**Premises and signs.** A silicon-germanium layer of width $w$ lies between two half-spaces of silicon. Its dopant concentration $C_L(t)$ is uniform over the width (fast internal mixing) and starts at $C_0$; the silicon starts empty. The diffusivity $D$ in silicon and the segregation ratio $m=C_L/C_{Si}$, taken across each interface, are constant. The interfaces stay in place and hold local equilibrium, and no dopant is lost elsewhere. On either side, $x\ge 0$ is the distance from the interface into the silicon, and the flux $J$ counts as positive when it leaves the layer.

### Problem 1. The balance of the layer

*Write the equation that ties $C_L$ to the silicon profile $C(x,t)$.*

**Student:** The layer loses what crosses its surface. So $w\,dC_L/dt=-J$?

**Lecturer:** How many surfaces does it have?

**Student:** Two. By symmetry both carry the same flux, so the loss is $2J$.

**Lecturer:** Then, per unit area and for $t>0$,
$$w\,\frac{dC_L}{dt}=-2J,\qquad J=-D\,\frac{\partial C}{\partial x}\Big|_{x=0}.$$

**Student:** Where does $m$ come in? Atoms are conserved whatever the segregation does.

**Lecturer:** They are, and so $m$ is absent from the balance. It enters through the boundary value of the silicon profile:
$$C(0,t)=\frac{C_L(t)}{m}.$$
The concentration jumps at the interface, while the flux is continuous. With $m>1$ the silicon sees a boundary value lower than the layer's own concentration.

**Student:** So I have one ordinary equation for the layer, and it needs the slope of a profile that I don't know.

**Lecturer:** The next problem removes the profile.

### Problem 2. The flux into a half-space

*Let the surface concentration $c_s(t)=C(0,t)$ vary in time. Find the flux into initially empty silicon.*

**Lecturer:** Use the Laplace transform $\hat f(p)=\int_0^\infty e^{-pt}f(t)\,dt$. Since the silicon starts empty, the diffusion equation $\partial_t C=D\,\partial_x^2C$ becomes
$$p\,\hat C=D\,\frac{d^2\hat C}{dx^2}.$$
The solution that stays bounded deep in the silicon is $\hat C=\hat c_s\,e^{-x\sqrt{p/D}}$. Its slope at the surface gives
$$\hat J=\sqrt{Dp}\;\hat c_s .$$

**Student:** I would rather avoid transforms. For a constant surface concentration the flux is $c_s\sqrt{D/(\pi t)}$. Why not put the current value $c_s(t)$ into that?

**Lecturer:** Let's test it. Write $\hat J=\sqrt{D/p}\;(p\,\hat c_s)$. The bracket is the transform of $c_s'$ plus the starting value $c_s(0)$, and $1/\sqrt p$ is the transform of $1/\sqrt{\pi t}$. The convolution theorem then gives
$$J(t)=\sqrt{\frac D\pi}\left[\frac{c_s(0)}{\sqrt t}+\int_0^t\frac{c_s'(t')}{\sqrt{t-t'}}\,dt'\right].$$
For constant $c_s$ the integral vanishes and your formula follows.

**Student:** And for a falling $c_s$?

**Lecturer:** Your shortcut replaces $\sqrt{t-t'}$ by $\sqrt t$, because
$$\frac{c_s(t)}{\sqrt t}=\frac{c_s(0)}{\sqrt t}+\int_0^t\frac{c_s'(t')}{\sqrt t}\,dt'.$$
Now $1/\sqrt{t-t'}>1/\sqrt t$ and $c_s'<0$, so the true integral is more negative.

**Student:** Then the shortcut gives too large a flux. The silicon near the surface was filled earlier, when the surface concentration was higher.

**Lecturer:** Yes, and that earlier filling flattens the slope. We keep the transform, which carries this memory.

### Problem 3. The concentration in the layer

*Combine the balance with the flux and find $C_L(t)$.*

**Lecturer:** Transform the balance, with $\hat c_s=\hat C_L/m$:
$$w\,(p\,\hat C_L-C_0)=-\frac{2\sqrt{Dp}}{m}\,\hat C_L .$$

**Student:** Solving for $\hat C_L$,
$$\hat C_L=\frac{C_0}{p+a\sqrt p},\qquad a=\frac{2\sqrt D}{m\,w}.$$
The 2 comes from the two interfaces, and $a^2$ is a rate.

**Lecturer:** With silicon on one side and a sealed face on the other, the 2 would be a 1. Now for the way back to time. I claim
$$\boxed{\,C_L(t)=C_0\,e^{a^2t}\,\mathrm{erfc}(a\sqrt t)\,}$$

**Student:** Out of a table? I want to see it.

**Lecturer:** Call the function $f(t)=e^{a^2t}\,\mathrm{erfc}(a\sqrt t)$. The derivative of $\mathrm{erfc}(y)$ is $-2e^{-y^2}/\sqrt\pi$, and the exponentials cancel in the second term:
$$f'=a^2f-\frac{a}{\sqrt{\pi t}},\qquad f(0)=1.$$
Transform both sides for $p>a^2$:
$$p\hat f-1=a^2\hat f-\frac{a}{\sqrt p}
\;\Rightarrow\;
\hat f=\frac{\sqrt p-a}{\sqrt p\,(p-a^2)}=\frac{1}{\sqrt p\,(\sqrt p+a)}.$$
This is $1/(p+a\sqrt p)$. Two continuous functions of exponential order with the same transform are equal, so $C_L=C_0f$.

**Student:** Your $f'$ goes to minus infinity at $t=0$. An infinite flux from a finite layer?

**Lecturer:** The divergence goes as $1/\sqrt t$, and its integral from 0 to $t$ is finite. It stems from the starting condition: silicon that is empty right up to an interface where it must at once hold $C_0/m$. The amount lost tends to zero as $t\to0$.

### Problem 4. Bounds for short and long times

*Show that the layer's concentration falls steadily, and bound it for small and large $z=a\sqrt t$.*

**Student:** This one bothers me. There is a growing exponential in a formula for a leak.

**Lecturer:** Absorb it. Put $v=z+u$ in $\mathrm{erfc}(z)=\frac{2}{\sqrt\pi}\int_z^\infty e^{-v^2}dv$. The factor $e^{z^2}$ cancels, and
$$F(z)\equiv e^{z^2}\mathrm{erfc}(z)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2-2zu}\,du .$$

**Student:** The integrand falls with $z$ at every $u>0$. So $F$ falls steadily from 1.

**Lecturer:** For small $z$, use $1-y\le e^{-y}\le 1-y+y^2/2$ with $y=2zu$ and integrate term by term:
$$1-\frac{2z}{\sqrt\pi}\;\le\;F(z)\;\le\;1-\frac{2z}{\sqrt\pi}+z^2 .$$
For large $z$, substitute $v=2zu$ and use $1-v^2/(4z^2)\le e^{-v^2/(4z^2)}\le1$:
$$\frac{1}{z\sqrt\pi}\Big(1-\frac{1}{2z^2}\Big)\;\le\;F(z)\;\le\;\frac{1}{z\sqrt\pi}.$$

**Student:** So the early loss goes as $\sqrt t$, and the late concentration as $1/\sqrt t$. What does $m$ do to each?

**Lecturer:** To leading order the fraction lost early is $2a\sqrt{t/\pi}$, which scales as $1/m$. At late times the fraction left is $1/(a\sqrt{\pi t})$, which scales as $m$. Now divide the late result by $m$ to get the silicon at the interface.

**Student:**
$$\frac{C_L}{m}\;\to\;\frac{C_0}{m\,a\sqrt{\pi t}}=\frac{w\,C_0}{2\sqrt{\pi Dt}}.$$
The ratio $m$ has dropped out.

**Lecturer:** That is the peak of a Gaussian that spreads from a thin sheet with dose $wC_0$ in undivided silicon. At late times most of the dose is outside, so the silicon profile near the interface no longer depends on $m$. The layer still holds $m$ times that concentration.

### Problem 5. Where the dopant went

*Find the silicon profile, and show that its dose accounts for the loss.*

**Lecturer:** With $h=a/\sqrt D=2/(mw)$, an inverse length, the profile on each side is
$$C(x,t)=\frac{C_0}{m}\,e^{hx+h^2Dt}\;\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt}}+h\sqrt{Dt}\right).$$

**Student:** How do I know that it is right?

**Lecturer:** Check what defines it. At $x=0$ it equals $C_L/m$, since $h^2D=a^2$. At any fixed $x>0$ it vanishes as $t\to0$, and it vanishes deep in the silicon. For the diffusion equation, write $C=(C_0/m)\,G$ and $g=e^{-x^2/(4Dt)}$. Completing the square in the exponent gives
$$\frac{\partial G}{\partial x}=hG-\frac{g}{\sqrt{\pi Dt}} .$$
A second derivative in $x$ and one in $t$ give
$$D\,\frac{\partial^2G}{\partial x^2}=\frac{\partial G}{\partial t}=h^2D\,G+\left(\frac{x}{2t}-hD\right)\frac{g}{\sqrt{\pi Dt}} .$$
The bounded solution with these data is unique.

**Student:** And the dose? An integral over an exponential times an error function looks unpleasant.

**Lecturer:** The first-derivative formula does it for you. Integrate it over $x$ from 0 to infinity. The left side gives $-G(0,t)=-F$, and the Gaussian term integrates to 1.

**Student:** So $-F=h\int_0^\infty G\,dx-1$, hence
$$\int_0^\infty C\,dx=\frac{C_0}{m}\,\frac{1-F}{h}=\frac{w\,C_0}{2}\,(1-F).$$
Twice this is $wC_0(1-F)$, and the layer keeps $wC_0F$. The sum is the starting dose.

**Lecturer:** With a wrong factor in $a$ the sum would fail, because $h=2/(mw)$ is what turns $1/(mh)$ into $w/2$.

### Problem 6. What "fast mixing" replaces

*Give the layer a finite diffusivity $D_L$. Find its mean concentration $\bar C$, and recover the boxed law as $D_L\to\infty$.*

**Student:** I was waiting for this. You assumed a flat profile, but dopant has to travel to the edges before it can leave.

**Lecturer:** Then let it travel. With $\xi$ measured from the middle of the layer, the transformed equation is $p\hat C-C_0=D_L\hat C''$, and its even solution is
$$\hat C=\frac{C_0}{p}+A\cosh\!\big(\xi\sqrt{p/D_L}\big).$$
Let $\zeta=\frac w2\sqrt{p/D_L}$ and $M=m\sqrt{D_L/D}$. The flux at the edge must equal the flux that the silicon takes up:
$$-A\sqrt{D_Lp}\,\sinh\zeta=\frac{\sqrt{Dp}}{m}\Big(\frac{C_0}{p}+A\cosh\zeta\Big)
\;\Rightarrow\;
A=-\frac{C_0/p}{\cosh\zeta+M\sinh\zeta}.$$
The balance $p\hat{\bar C}-C_0=-2\hat J/w$ then gives
$$\hat{\bar C}=\frac{C_0}{p}\left[1-\frac{\tanh\zeta}{\zeta\,(1+M\tanh\zeta)}\right].$$

**Student:** For $D_L\to\infty$, $\zeta\to0$ but $M$ grows. Their product is $M\zeta=mw\sqrt p/(2\sqrt D)=\sqrt p/a$, independent of $D_L$. The bracket becomes $1-1/(1+\sqrt p/a)$, and I get $C_0/(p+a\sqrt p)$ again.

**Lecturer:** Good. For a finite $D_L$ we need the inverse. A zero of $\cosh\zeta+M\sinh\zeta$ requires $e^{2\zeta}=(M-1)/(M+1)$, whose modulus is below 1, so $\mathrm{Re}\,\zeta<0$. The principal root has $\mathrm{Re}\,\zeta>0$ off the negative real $p$ axis, so no pole lies there. The transform falls as $1/p$ at large $|p|$ and grows as $p^{-1/2}$ at the origin. The inversion path can therefore be folded onto the negative axis:
$$\bar C(t)=-\frac1\pi\int_0^\infty e^{-\sigma t}\,\mathrm{Im}\,\hat{\bar C}(-\sigma+i0)\,d\sigma .$$
There $\zeta=i\theta$ with $\sigma=4D_L\theta^2/w^2$, and $d\sigma/\sigma=2\,d\theta/\theta$. The result is
$$\frac{\bar C(t)}{C_0}=\frac{2M}{\pi}\int_0^\infty e^{-4D_Lt\,\theta^2/w^2}\,\frac{\sin^2\theta}{\theta^2(\cos^2\theta+M^2\sin^2\theta)}\,d\theta .$$

**Student:** So I can put a number on the error of the flat profile.

**Lecturer:** For any $D_L$ that you are willing to assume. We do it at the end of the next problem.

### Problem 7. A boron-doped layer 30 nm wide

*A boron-doped SiGe layer has $w$ = 30 nm, $m$ = 3 and $C_0$ = 10¹⁸ cm⁻³. In the model, boron in silicon has an assumed diffusivity $D$ = 10⁻¹⁵ cm²/s at the anneal temperature. Find what the layer keeps after 1800 s, and the time at which it has lost half.*

**Student:** First the rate: $a^2=4D/(m^2w^2)$ = 4.94 × 10⁻⁵ s⁻¹. After 1800 s, $z=a\sqrt t$ = 0.298.

**Lecturer:** And the fraction kept?

**Student:** $F(z)$ = 0.736. The layer has lost 26.4 % of its boron. Each side of the silicon has received $wC_0(1-F)/2$ = 3.96 × 10¹¹ cm⁻², and the silicon at the interface holds $C_0F/m$ = 2.45 × 10¹⁷ cm⁻³.

**Lecturer:** Compare other times, and a layer with the same width and no segregation.

| Time (s) | $z$ for $m$ = 3 | Kept, $m$ = 3 | Kept, $m=1$ |
|---|---|---|---|
| 300 | 0.122 | 0.876 | 0.692 |
| 1800 | 0.298 | 0.736 | 0.458 |
| 36000 | 1.33 | 0.351 | 0.137 |

**Student:** Segregation holds the boron back. By how much does it stretch the time?

**Lecturer:** Solve $F(z)=1/2$. The root is $z_{1/2}$ = 0.7691, and
$$t_{1/2}=\frac{z_{1/2}^2}{a^2}=\frac{z_{1/2}^2\,m^2w^2}{4D}.$$

**Student:** That is 1.20 × 10⁴ s for this layer, and 1330 s for $m=1$. The time to a given loss grows as $m^2$, so here by a factor of 9.

**Lecturer:** It grows as $w^2$ too. A layer of half the width reaches the same fraction in a quarter of the time.

**Student:** But you assumed $D$. Suppose it is twice as large?

**Lecturer:** $F$ depends on $D$ and $t$ through their product, so every time in the table halves at the same fraction kept. The numbers belong to the model with that $D$; the scaling follows from the formula.

**Student:** And my shortcut from Problem 2? It gives $dC_L/dt=-aC_L/\sqrt{\pi t}$, so $C_L=C_0\,e^{-2a\sqrt{t/\pi}}$.

**Lecturer:** At 36000 s it leaves 0.222 of the boron in the layer, where the solution with memory leaves 0.351. The shortcut overstates the leak, as the sign argument said.

Time $t$ runs along a logarithmic axis in the plot of the fraction kept, with $w$ = 30 nm and the assumed $D$ = 10⁻¹⁵ cm²/s held fixed. The solutions for $m$ = 3 and $m=1$ have the same shape, shifted in time by the factor 9. The shortcut for $m$ = 3 starts out close to the solution with memory and then drops below it.

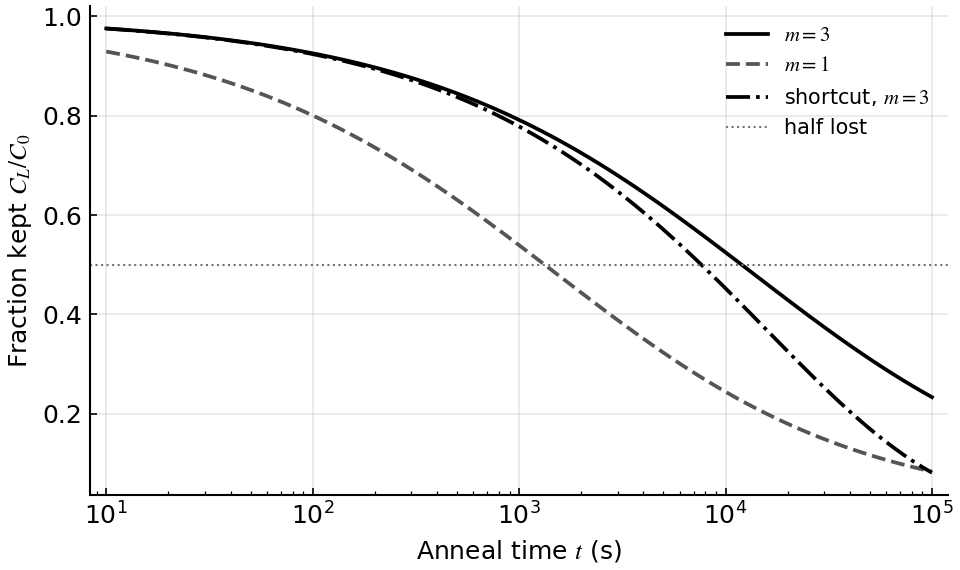

**Student:** Last objection: the flat profile.

**Lecturer:** Take an assumed diffusivity inside the layer of $D_L$ = 10⁻¹⁴ cm²/s. Then $M$ = 9.49, and the integral of Problem 6 gives a mean fraction of 0.7378 after 1800 s. The flat profile gave 0.7359.

**Student:** The finite $D_L$ keeps slightly more, by 0.20 percentage points. The edges run below the mean, so the silicon sees a lower boundary value.

**Lecturer:** So for this pair of diffusivities, at this time, the boxed law gives the mean concentration to within one percentage point of $C_0$.